# Threshold spread from random dopants: a two-plane model

## Premises and sign conventions

I take an n-channel transistor on a p-type body, with gate width $W$, gate length $L$ and area $A=WL$. Depth $x$ runs from the oxide interface ($x=0$) into the body, $q>0$ is the elementary charge, and $C_{ox}$ is the oxide capacitance per unit area. The claim I want to see in the smallest possible setting is

$$\sigma_{V_T}=\frac{q}{C_{ox}}\sqrt{\frac{N_aW_d}{3WL}} .$$

The premises are these:

- Acceptors are placed independently, with uniform mean density $N_a$, so counts in disjoint volumes are independent Poisson variables.
- Each dopant's charge is spread over the gate area, as a sheet of $1/A$ acceptors per unit area at its own depth. The electrostatics is then one-dimensional.
- The body is fully depleted from $x=0$ to an edge $w$ and neutral beyond it. The inversion charge at threshold is set to zero.
- Threshold is the gate voltage at which the surface potential reaches a fixed value $\psi_s$. The flat-band voltage $V_{FB}$ and $\psi_s$ are the same for every dopant pattern.

Integrating Poisson's equation from the edge, where potential and field vanish, gives for any doping profile $N(x)$

$$\psi_s=\frac{q}{\varepsilon_s}\int_0^{w}xN(x)\,dx,\qquad
V_T=V_{FB}+\psi_s+\frac{q}{C_{ox}}\int_0^{w}N(x)\,dx .$$

For the uniform mean profile the edge is at $W_d=\sqrt{2\varepsilon_s\psi_s/(qN_a)}$.

## The two planes

I keep the mean doping uniform and put its fluctuations on two planes, at depths $x_j=\xi_jW_d$. Plane $j$ carries a Poisson count $n_j$, and both counts have the mean

$$\mu=\tfrac12N_aW_dA .$$

The excess is $k_j=n_j-\mu$, with $\langle k_j\rangle=0$ and $\langle k_j^2\rangle=\mu$. The profile is

$$N(x)=N_a+\frac1A\sum_{j=1}^{2}k_j\,\delta(x-x_j).$$

The depths are still free. I fix them after finding how a plane acts on the threshold.

### Solving the electrostatics

With both planes inside the depletion layer, the fixed surface potential requires

$$\frac{N_aw^2}{2}+\frac{W_d}{A}\sum_j\xi_jk_j=\frac{N_aW_d^2}{2}.$$

Since $N_aW_dA=2\mu$, this gives

$$\frac{w}{W_d}=\sqrt{1-\frac1\mu\sum_j\xi_jk_j}.$$

An excess of acceptors therefore pulls the edge towards the surface. Define the voltage step

$$v_1=\frac{q}{C_{ox}A},$$

which is the shift from one extra acceptor at the interface. Inserting $w$ into $V_T$ gives the closed form

$$\Delta V_T=v_1\left[k_1+k_2+2\mu\left(\sqrt{1-\frac{\xi_1k_1+\xi_2k_2}{\mu}}-1\right)\right],\qquad w>x_1,x_2 .$$

To first order in the excesses,

$$\Delta V_T^{(1)}=v_1(u_1k_1+u_2k_2),\qquad u_j=1-\xi_j .$$

The factor $u_j$ has a direct reading. An added acceptor contributes its own charge, and the retreating edge gives back the fraction $\xi_j$ of it. A plane at the interface acts with weight 1, and a plane at the edge with weight 0.

### Choosing the depths

A dopant placed uniformly in the layer has $u$ uniform on $[0,1]$, so

$$\langle u\rangle=\int_0^1u\,du=\frac12,\qquad \langle u^2\rangle=\int_0^1u^2\,du=\frac13 .$$

I ask the planes to reproduce both averages. The first sets the covariance of threshold and total count, and the second sets the variance of the threshold.

One plane cannot do this. The first average puts it at $u=\frac12$, where $u^2=\frac14$, and the resulting spread is too small by the factor $\sqrt3/2$, or 0.866.

Two equally loaded planes at $u=\frac12\pm d$ satisfy the first condition for any $d$. The second requires $\frac14+d^2=\frac13$, hence $d=1/(2\sqrt3)$ and

$$u_1=\frac12+\frac1{2\sqrt3},\qquad u_2=\frac12-\frac1{2\sqrt3}.$$

The shallow plane lies at 0.211 $W_d$ and the deep one at 0.789 $W_d$, one in each half of the layer. The centres of the halves would be a different choice: there $u=\frac34$ and $u=\frac14$, the mean square is $\frac5{16}$, and the spread comes out at 0.968 of the required value.

Choosing the depths comes down to the offset $d$ of two equally loaded planes at $u=\frac12\pm d$, and the curve shows their first-order spread relative to the required one, with $\langle u\rangle=\frac12$ and the mean doping held fixed. It rises from 0.866 at $d=0$, where the planes merge into one, and is still below 1 at the centres of the halves. It reaches 1 only at $d=1/(2\sqrt3)$, and planes set further apart overestimate the spread.

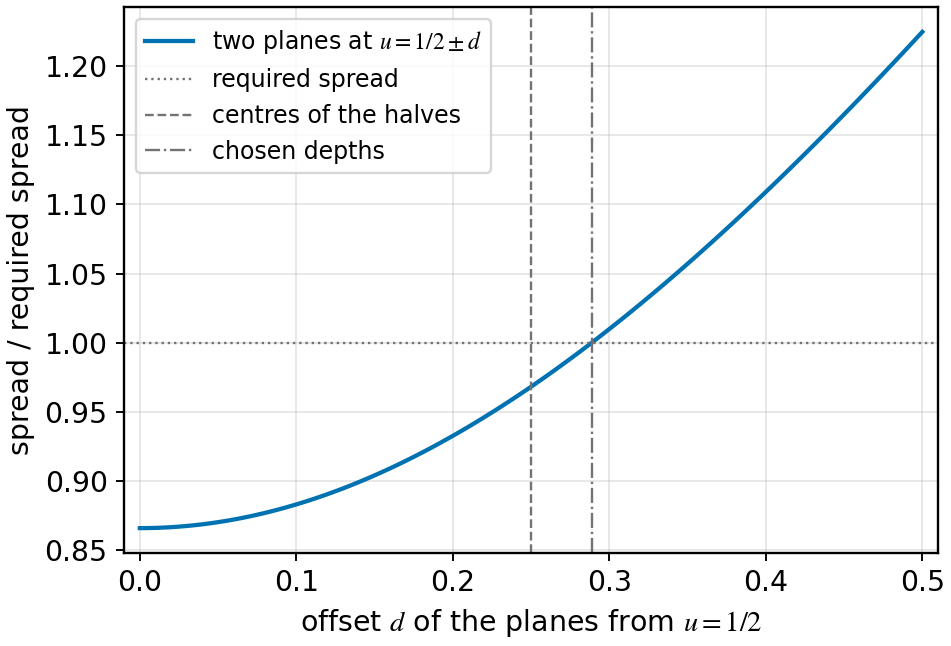

## The spread in closed form

The two counts are independent, so the variances add:

$$\sigma_{V_T}^2=v_1^2\mu(u_1^2+u_2^2)=\frac23\,\mu v_1^2 .$$

Putting back $\mu=N_aW_dA/2$ and $v_1=q/(C_{ox}A)$,

$$\sigma_{V_T}^2=\frac{q^2}{C_{ox}^2A^2}\,\frac{N_aW_dA}{3}
=\frac{q^2}{C_{ox}^2}\,\frac{N_aW_d}{3WL}.$$

This is the claimed formula, with no remainder from using two planes. The equality refers to the first-order shift $\Delta V_T^{(1)}$.

### Two variance components

The total excess $S=k_1+k_2$ and the difference $D=k_1-k_2$ are uncorrelated, and each has variance $2\mu$. In these variables

$$\Delta V_T^{(1)}=v_1\left(\frac S2+\frac D{2\sqrt3}\right),\qquad
\sigma_{V_T}^2=2\mu v_1^2\left(\frac14+\frac1{12}\right).$$

The first component comes from how many dopants there are, and the second from where they sit in depth. They hold $\frac34$ and $\frac14$ of the variance. The correlation between threshold shift and total count is therefore $\sqrt3/2$.

The weight $\frac12$ on $S$ has an independent check. For uniform doping at fixed $\psi_s$, the depletion charge is proportional to $\sqrt{N_a}$, so a small fractional rise in $N_a$ produces half that fractional rise in the charge.

## Numbers for a long-channel analog transistor

I use a model transistor with $W=$ 2000 nm, $L=$ 1000 nm, oxide thickness 7.5 nm and $N_a=$ 10¹⁷ cm$^{-3}$. The relative permittivities are assumed to be 12 for the semiconductor and 4 for the oxide, and the surface potential at threshold is assumed to be 0.8 V. The voltages below belong to this model.

| Quantity | Value |
|---|---:|
| Depletion depth $W_d$ | 103 nm |
| Mean count per plane $\mu$ | 1.03 × 10⁴ |
| Step $v_1$ for one interface acceptor | 17.0 µV |
| Spread $\sigma_{V_T}$ | 1.41 mV |
| Component from the total count | 1.22 mV |
| Component from the depth placement | 0.703 mV |

The two components add in quadrature. For two such transistors with independent dopants, the threshold difference has a standard deviation of $\sqrt2\,\sigma_{V_T}=$ 1.99 mV.

### Four patterns that carry the whole variance

I can replace each Poisson excess by two equally likely values, $+\sqrt\mu$ and $-\sqrt\mu$. This keeps its mean and variance, although the corresponding counts need not be integers. Four equally likely patterns remain. Their first-order shifts are $\pm v_1\sqrt\mu$ when the signs agree and $\pm v_1\sqrt{\mu/3}$ when they differ. The mean square is

$$\frac12\left(1+\frac13\right)\mu v_1^2=\frac23\mu v_1^2=\sigma_{V_T}^2 .$$

The table sets the first-order shifts beside those from the full square-root expression.

| $k_1/\sqrt\mu$ | $k_2/\sqrt\mu$ | First order (mV) | Square root (mV) |
|---:|---:|---:|---:|
| $+1$ | $+1$ | 1.7217 | 1.7175 |
| $+1$ | $-1$ | 0.99405 | 0.99264 |
| $-1$ | $+1$ | −0.99405 | −0.99547 |
| $-1$ | $-1$ | −1.7217 | −1.7260 |

Both planes stay inside the depletion layer in all four patterns. The root mean square of the last column agrees with $\sigma_{V_T}$ to within one part in ten thousand.

The square root also moves the mean. Its second-order term is

$$\Delta V_T^{(2)}=-\frac{v_1}{4\mu}(\xi_1k_1+\xi_2k_2)^2 .$$

With $\xi_1^2+\xi_2^2=\frac23$, its average over the independent counts is

$$\langle\Delta V_T^{(2)}\rangle=-\frac{v_1}{6}=-\frac{q}{6C_{ox}WL}.$$

In this transistor the average is −2.83 µV, less than one hundredth of $\sigma_{V_T}$ in magnitude. 

## Comparison with the general statement

Now I let the dopants take any depth. With $N(x)=N_a+\delta N(x)$, the area-averaged Poisson fluctuations obey

$$\langle\delta N(x)\,\delta N(x')\rangle=\frac{N_a}{A}\,\delta(x-x').$$

The fixed surface potential gives, to first order,

$$N_aW_d\,\delta w=-\int_0^{W_d}x\,\delta N(x)\,dx ,$$

and therefore

$$\Delta V_T^{(1)}=\frac q{C_{ox}}\int_0^{W_d}\left(1-\frac x{W_d}\right)\delta N(x)\,dx .$$

The variance is

$$\sigma_{V_T}^2=\frac{q^2N_a}{C_{ox}^2A}\int_0^{W_d}\left(1-\frac x{W_d}\right)^2dx
=\frac{q^2}{C_{ox}^2}\frac{N_aW_d}{3WL}.$$

The two-plane sum and the continuous integral agree because the planes were placed to give $\langle u^2\rangle=\frac13$. The variance components agree as well. The mean total count is $2\mu$, and a uniform $u$ has squared mean $\frac14$ and variance $\frac1{12}$, so the law of total variance gives $2\mu v_1^2(\frac14+\frac1{12})$ again.

### What the agreement says about tails

A Poisson count of mean $\mu$, multiplied by $v_1u$, has $r$-th cumulant $\mu(v_1u)^r$. Cumulants of independent contributions add. For the first-order shift and $r\ge2$,

$$\kappa_r=2\mu v_1^r\langle u^r\rangle,$$

where the average runs over the two planes or over the uniform depth distribution.

| Average | Two planes | Continuous depth |
|---|---:|---:|
| $\langle u^2\rangle$ | $1/3$ | $1/3$ |
| $\langle u^3\rangle$ | $1/4$ | $1/4$ |
| $\langle u^4\rangle$ | $7/36$ | $1/5$ |

The third cumulants coincide too, although I did not impose that. The fourth cumulant of the two-plane model is $\frac{35}{36}$ of the continuous one. The two distributions of $\Delta V_T^{(1)}$ thus share their variance and skewness but are different distributions. Matching $\sigma_{V_T}$ does not by itself fix the probability of a rare, large threshold shift.

The formula also gives the area rule directly. At fixed $N_a$, $W_d$ and $C_{ox}$, a fourfold gate area halves $\sigma_{V_T}$. For the transistor above, the spread would fall to 0.703 mV.